## Injection locking of a non-isochronous spin-torque oscillator

### Premises and conventions

A direct current $I$ passes through a nanocontact on a Co/Cu/NiFe stack. The model assigns the Co layer the role of a fixed polariser and describes the NiFe precession by one mode with dimensionless complex amplitude $c(t)$ and power $p=|c|^2$. A microwave current of amplitude $I_{\rm rf}$ and angular frequency $\omega_e$ is added. The premises are as follows.

1. The amplitude obeys
$$\dot c+i\,\omega(p)\,c+\Gamma(p)\,c=F\,e^{-i\omega_e t}. \tag{1}$$
The free mode therefore turns as $e^{-i\omega t}$, and positive $\Gamma$ means net damping.

2. The frequency is linear in the power, $\omega(p)=\omega_{\rm r}+Np$.

3. The net damping is the natural damping minus the spin-torque gain,
$$\Gamma(p)=\Gamma_G(1+Qp)-\sigma I(1-p),$$
with $\Gamma_G>0$, $Q\ge 0$ and $\sigma I>\Gamma_G$.

4. The microwave current enters solely through the additive term in (1), with $F=\kappa I_{\rm rf}$. The coefficient $\kappa$ refers to the part of the drive that rotates in the same sense as $c$. The origin of time is chosen so that $F>0$.

5. Noise is left out.

A *locked state* is a solution in which $c\,e^{i\omega_e t}$ is constant. The *locking range* is the set of drive frequencies for which a stable locked state exists.

### The free oscillator

Let $\zeta=\sigma I/\Gamma_G>1$. Collecting powers of $p$ in premise 3 gives
$$\Gamma(p)=\Gamma_G\left[(1-\zeta)+(\zeta+Q)p\right]=G\,(p-p_0),$$
$$G=\Gamma_G(\zeta+Q),\qquad p_0=\frac{\zeta-1}{\zeta+Q}. \tag{2}$$

Without a drive, $\dot p=-2\Gamma(p)p=-2G(p-p_0)p$. Since $G>0$, every positive initial power tends to $p_0$. The free frequency is $\omega_0=\omega_{\rm r}+Np_0$. Two combinations govern what follows:
$$\Gamma_p=Gp_0=\Gamma_G(\zeta-1),\qquad \nu=\frac{N}{G}=\frac{N}{\Gamma_G(\zeta+Q)}. \tag{3}$$

A small power deviation decays at the rate $2\Gamma_p$. The number $\nu$ compares the change of frequency with power to the change of damping with power. An oscillator with $\nu=0$ is called isochronous.

### Equations for amplitude and phase

Write
$$c=\sqrt{p_0}\;y\,e^{-i(\omega_e t+\psi)},\qquad y>0.$$
The real part of $c$ is proportional to $\cos(\omega_e t+\psi)$, so $\psi$ is the phase by which the oscillator leads the drive term. Differentiation gives
$$\dot c=\sqrt{p_0}\left[\dot y-iy(\omega_e+\dot\psi)\right]e^{-i(\omega_e t+\psi)}.$$

Insert this in (1), multiply by $e^{i(\omega_e t+\psi)}$ and divide by $\sqrt{p_0}$. With $f=F/\sqrt{p_0}$,
$$\dot y+\Gamma y+iy(\omega-\omega_e-\dot\psi)=f e^{i\psi}.$$

Equations (2) and (3) give $\Gamma=\Gamma_p(y^2-1)$ and $\omega=\omega_0+\nu\Gamma_p(y^2-1)$. Define the detuning $\delta=\omega_e-\omega_0$. The real and imaginary parts are then
$$\dot y=-\Gamma_p\,y(y^2-1)+f\cos\psi, \tag{4}$$
$$\dot\psi=-\delta+\nu\Gamma_p(y^2-1)-\frac{f}{y}\sin\psi. \tag{5}$$

The drive acts on the phase in two ways. It turns the phase directly through the last term of (5). It also changes the power through (4), and the changed power shifts the frequency through the term with $\nu$.

### Locked states

In a locked state both time derivatives vanish. Equation (4) becomes
$$y^3-y=\varepsilon\cos\psi,\qquad \varepsilon=\frac{f}{\Gamma_p}, \tag{6}$$
and hence $\Gamma_p(y^2-1)=(f/y)\cos\psi$. Substitution in (5) gives
$$\delta=\frac{f}{y}\left(\nu\cos\psi-\sin\psi\right).$$

Let $\beta=\arctan\nu$, with $-\pi/2<\beta<\pi/2$. Then $\cos\beta=1/\sqrt{1+\nu^2}$ and $\sin\beta=\nu/\sqrt{1+\nu^2}$, so that
$$\sin\psi-\nu\cos\psi=\sqrt{1+\nu^2}\,\sin(\psi-\beta).$$
Every locked state therefore satisfies
$$\delta=-\frac{\Delta_L}{y}\sin(\psi-\beta),\qquad \Delta_L=f\sqrt{1+\nu^2}=\frac{F\sqrt{1+\nu^2}}{\sqrt{p_0}}. \tag{7}$$
No expansion in the drive has been made up to this point.

**The branch near the free oscillation.** Let $\varepsilon<1/(2\sqrt2)$. The function $y^3-y$ increases for $y>1/\sqrt3$ and equals $-1/(2\sqrt2)$ at $y=1/\sqrt2$. Equation (6) therefore has exactly one root $y(\psi)>1/\sqrt2$ for each $\psi$. On this branch $y(y+1)>1/2+1/\sqrt2>1$. Since $y^3-y=y(y+1)(y-1)$, it follows that
$$|y-1|\le\varepsilon. \tag{8}$$
The amplitude factor in (7) thus tends to 1 uniformly in $\psi$ as the drive tends to zero.

### Stability

Linearise (4) and (5) about a locked state. The matrix of derivatives with respect to $(y,\psi)$ is
$$J=\begin{pmatrix}-\Gamma_p(3y^2-1)&-f\sin\psi\\[2pt] 2\nu\Gamma_p y+\dfrac{f\sin\psi}{y^2}&-\dfrac{f\cos\psi}{y}\end{pmatrix}.$$

*Trace.* Equation (6) gives $(f/y)\cos\psi=\Gamma_p(y^2-1)$, hence
$$\operatorname{tr}J=-\Gamma_p(3y^2-1)-\Gamma_p(y^2-1)=-2\Gamma_p(2y^2-1). \tag{9}$$
It is negative on the branch $y>1/\sqrt2$. Any locked state with $y<1/\sqrt2$ has a positive trace and is unstable. The value $y=1/\sqrt2$ does not occur, since (6) would then require $|\cos\psi|>1$.

*Determinant.* Differentiating (6) along the branch gives
$$\frac{dy}{d\psi}=-\frac{f\sin\psi}{\Gamma_p(3y^2-1)}.$$
Let $h(y,\psi)=\nu\Gamma_p(y^2-1)-(f/y)\sin\psi$, so that $\delta=h$ on the branch. Then
$$\begin{aligned}
\det J&=-\Gamma_p(3y^2-1)\frac{\partial h}{\partial\psi}+f\sin\psi\,\frac{\partial h}{\partial y}\\
&=-\Gamma_p(3y^2-1)\left[\frac{\partial h}{\partial\psi}+\frac{\partial h}{\partial y}\frac{dy}{d\psi}\right]\\
&=-\Gamma_p(3y^2-1)\frac{d\delta}{d\psi}. \tag{10}
\end{aligned}$$

A real two-by-two matrix has both eigenvalues in the left half-plane if and only if its trace is negative and its determinant is positive. On the branch $3y^2-1>0$. A locked state is therefore linearly stable precisely where $\delta(\psi)$ decreases.

### The locking range for a weak drive

Now let $\varepsilon\to0$ at fixed $\nu$. On the branch, $y$ is a smooth function of $\varepsilon\cos\psi$, because the derivative $3y^2-1$ of $y^3-y$ is positive there. Hence $\delta(\psi)/\Delta_L$ and its first two derivatives converge uniformly to those of $-\sin(\psi-\beta)$. This limit has one maximum and one minimum per period, both with non-zero second derivative. For sufficiently small $\varepsilon$ the function $\delta(\psi)$ has the same structure.

Each detuning strictly between the minimum $\delta_-$ and the maximum $\delta_+$ is consequently reached twice per period: once on the falling arc, where the state is stable, and once on the rising arc, where it is a saddle. Outside $[\delta_-,\delta_+]$ the branch has no locked state, and all locked states off the branch are unstable. By (7) and (8), $\delta_\pm\to\pm\Delta_L$ in the sense that the ratio tends to 1. To leading order in the drive, the locking range is therefore
$$\boxed{\;|\omega_e-\omega_0|<\Delta_L=\frac{F}{\sqrt{p_0}}\sqrt{1+\nu^2}\;} \tag{11}$$

An isochronous oscillator with the same $p_0$, $\Gamma_p$ and $F$ has the half-width $f=F/\sqrt{p_0}$. Non-linearity multiplies it by $\sqrt{1+\nu^2}$, whatever the sign of $\nu$.

**First correction to the edges.** With $y=1+\eta$, (6) reads $2\eta+3\eta^2+\eta^3=\varepsilon\cos\psi$, so $y=1+\tfrac12\varepsilon\cos\psi+O(\varepsilon^2)$ and
$$\frac{\delta}{\Delta_L}=-\sin(\psi-\beta)\left(1-\tfrac12\varepsilon\cos\psi\right)+O(\varepsilon^2).$$
The extrema of the leading term lie at $\psi=\beta\mp\pi/2$, where $\cos\psi=\pm\sin\beta$. A shift of an extremum by $O(\varepsilon)$ changes the extremal value by $O(\varepsilon^2)$. Therefore
$$\delta_\pm=\pm\Delta_L-\frac{\nu f^2}{2\Gamma_p}+O(\varepsilon^2\Delta_L). \tag{12}$$
The first correction moves the centre of the range and leaves its width unchanged.

### The locked phase

On the stable arc $\cos(\psi-\beta)>0$ in the weak-drive limit. For a fixed ratio $|\delta|/\Delta_L<1$, (7) then gives
$$\psi_s=\arctan\nu-\arcsin\frac{\delta}{\Delta_L}+O(\varepsilon). \tag{13}$$

Two oscillators driven at the same fraction $\delta/\Delta_L$ of their own half-widths, one with $\nu\neq0$ and one isochronous, thus differ in locked phase by $\arctan\nu$ to leading order. At $\delta=0$, (7) requires $\sin(\psi-\beta)=0$, and the stable state has $\psi_s=\arctan\nu$ without a correction in $\varepsilon$.

At the same absolute detuning, with $|\delta|<f$, the leading-order phase difference is instead
$$\arctan\nu-\arcsin\frac{\delta}{\Delta_L}+\arcsin\frac{\delta}{f},$$
because the two half-widths differ.

### Slow phase dynamics

Keep $\nu$ and $\delta/f$ fixed as $\varepsilon\to0$, and start near the free oscillation. To leading order, (4) becomes $\dot\eta=-2\Gamma_p\eta+f\cos\psi$. By (5), once the initial deviation has decayed, $\dot\psi=O(f)$. During the relaxation time $1/(2\Gamma_p)$ the phase then changes by $O(\varepsilon)$, so $\eta=\tfrac12\varepsilon\cos\psi+O(\varepsilon^2)$. Inserting this in (5) gives
$$\dot\psi=-\delta-\Delta_L\sin(\psi-\beta). \tag{14}$$

For $|\delta|>\Delta_L$ the right-hand side never vanishes. The time for one phase slip is
$$T=\int_0^{2\pi}\frac{d\theta}{|\delta|+\Delta_L\sin\theta}=\frac{2\pi}{\sqrt{\delta^2-\Delta_L^2}},$$
and the mean oscillator frequency differs from $\omega_e$ by $-\operatorname{sgn}(\delta)\sqrt{\delta^2-\Delta_L^2}$.

### Numerical illustration: a model Co/Cu/NiFe nanocontact

The following parameters are assumed for a model contact; rates are quoted after division by $2\pi$.

| Assumed parameter | Value |
|---|---|
| $\omega_{\rm r}/2\pi$ | 10 GHz |
| $N/2\pi$ | −1 GHz |
| $\Gamma_G/2\pi$ | 100 MHz |
| $Q$ | 1 |
| $\sigma/2\pi$ | 15 MHz/mA |
| $\kappa/2\pi$ | 10 MHz/mA |

The direct current is 10 mA and the microwave amplitude is 0.1 mA.

**Free oscillation.** The supercriticality is $\zeta=$ 1.50. Equation (2) gives $p_0=$ 0.200, and the free frequency is $\omega_0/2\pi=$ 9.80 GHz. Equation (3) gives $\Gamma_p/2\pi=$ 50 MHz and $\nu=$ −4.

**Locking range.** The drive has $F/2\pi=$ 1 MHz, hence $f/2\pi=$ 2.24 MHz and $\varepsilon=$ 0.0447, which satisfies $\varepsilon<1/(2\sqrt2)$. The half-width from (11) is
$$\frac{\Delta_L}{2\pi}=\frac{f}{2\pi}\sqrt{1+\nu^2},$$
which equals 9.22 MHz. The isochronous oscillator with the same $p_0$, $\Gamma_p$ and $F$ has a half-width of 2.24 MHz, so the enhancement factor is 4.12.

Solving (6) for $y(\psi)$ and finding the extrema of (7) without the weak-drive expansion places the edges at $\delta_-/2\pi=$ −9.03 MHz and $\delta_+/2\pi=$ 9.43 MHz. Half their separation is 9.23 MHz, which agrees with (11) to within one percent. Their midpoint is displaced by 0.201 MHz; the correction in (12) gives 0.200 MHz.

**Locked phase.** At $\omega_e=\omega_0$ the locked phase is $\arctan\nu=$ -76.0°, whereas the isochronous oscillator has zero phase. Now detune the drive by $\delta/2\pi=$ 5 MHz. This lies outside the isochronous half-width and inside the range of the non-linear oscillator. Equation (13) gives $\psi_s=$ -108.8°, and the stable solution of (6) and (7) has $\psi_s=$ -108.5°.

In that solution the power lies 1.43 percent below $p_0$. Since $N<0$, this raises the oscillator frequency by 2.86 MHz. The direct phase pull, $-(f/y)\sin\psi$, supplies the other 2.14 MHz. Together they equal the detuning, so the power-dependent frequency provides the part of the shift that the direct pull lacks.

Compared with the isochronous oscillator of the same $p_0$, $\Gamma_p$ and $F$, the model contact locks over a wider range of detunings and at a shifted phase, as the plot of $\delta/2\pi$ against $\psi$ from (6) and (7) shows for a direct current of 10 mA and a microwave amplitude of 0.1 mA. The stable states lie on the falling part of each curve. The horizontal line at $\delta/2\pi=$ 5 MHz crosses the falling part of the non-linear curve but passes above the whole isochronous one.

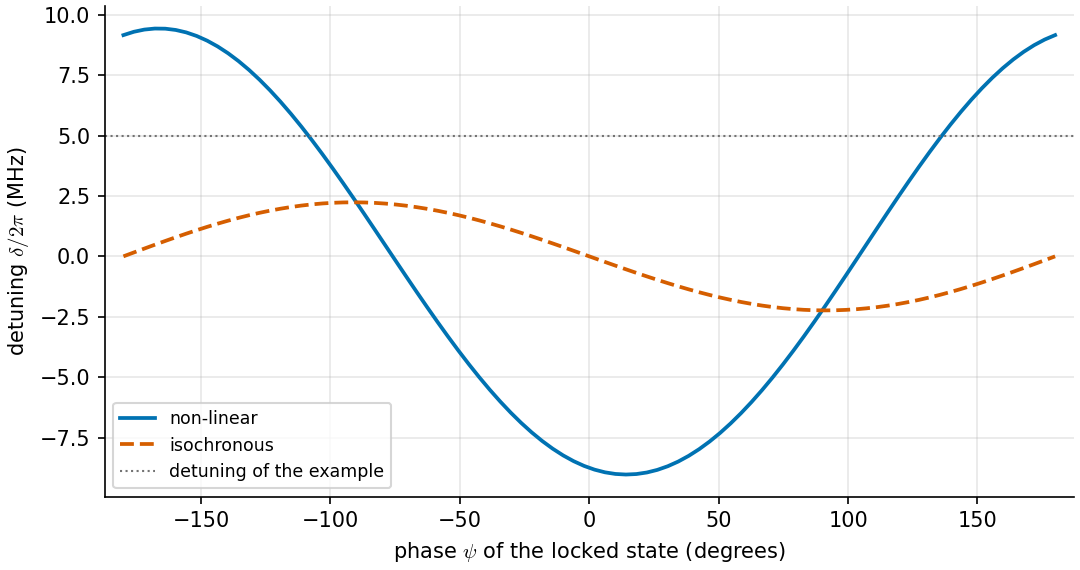

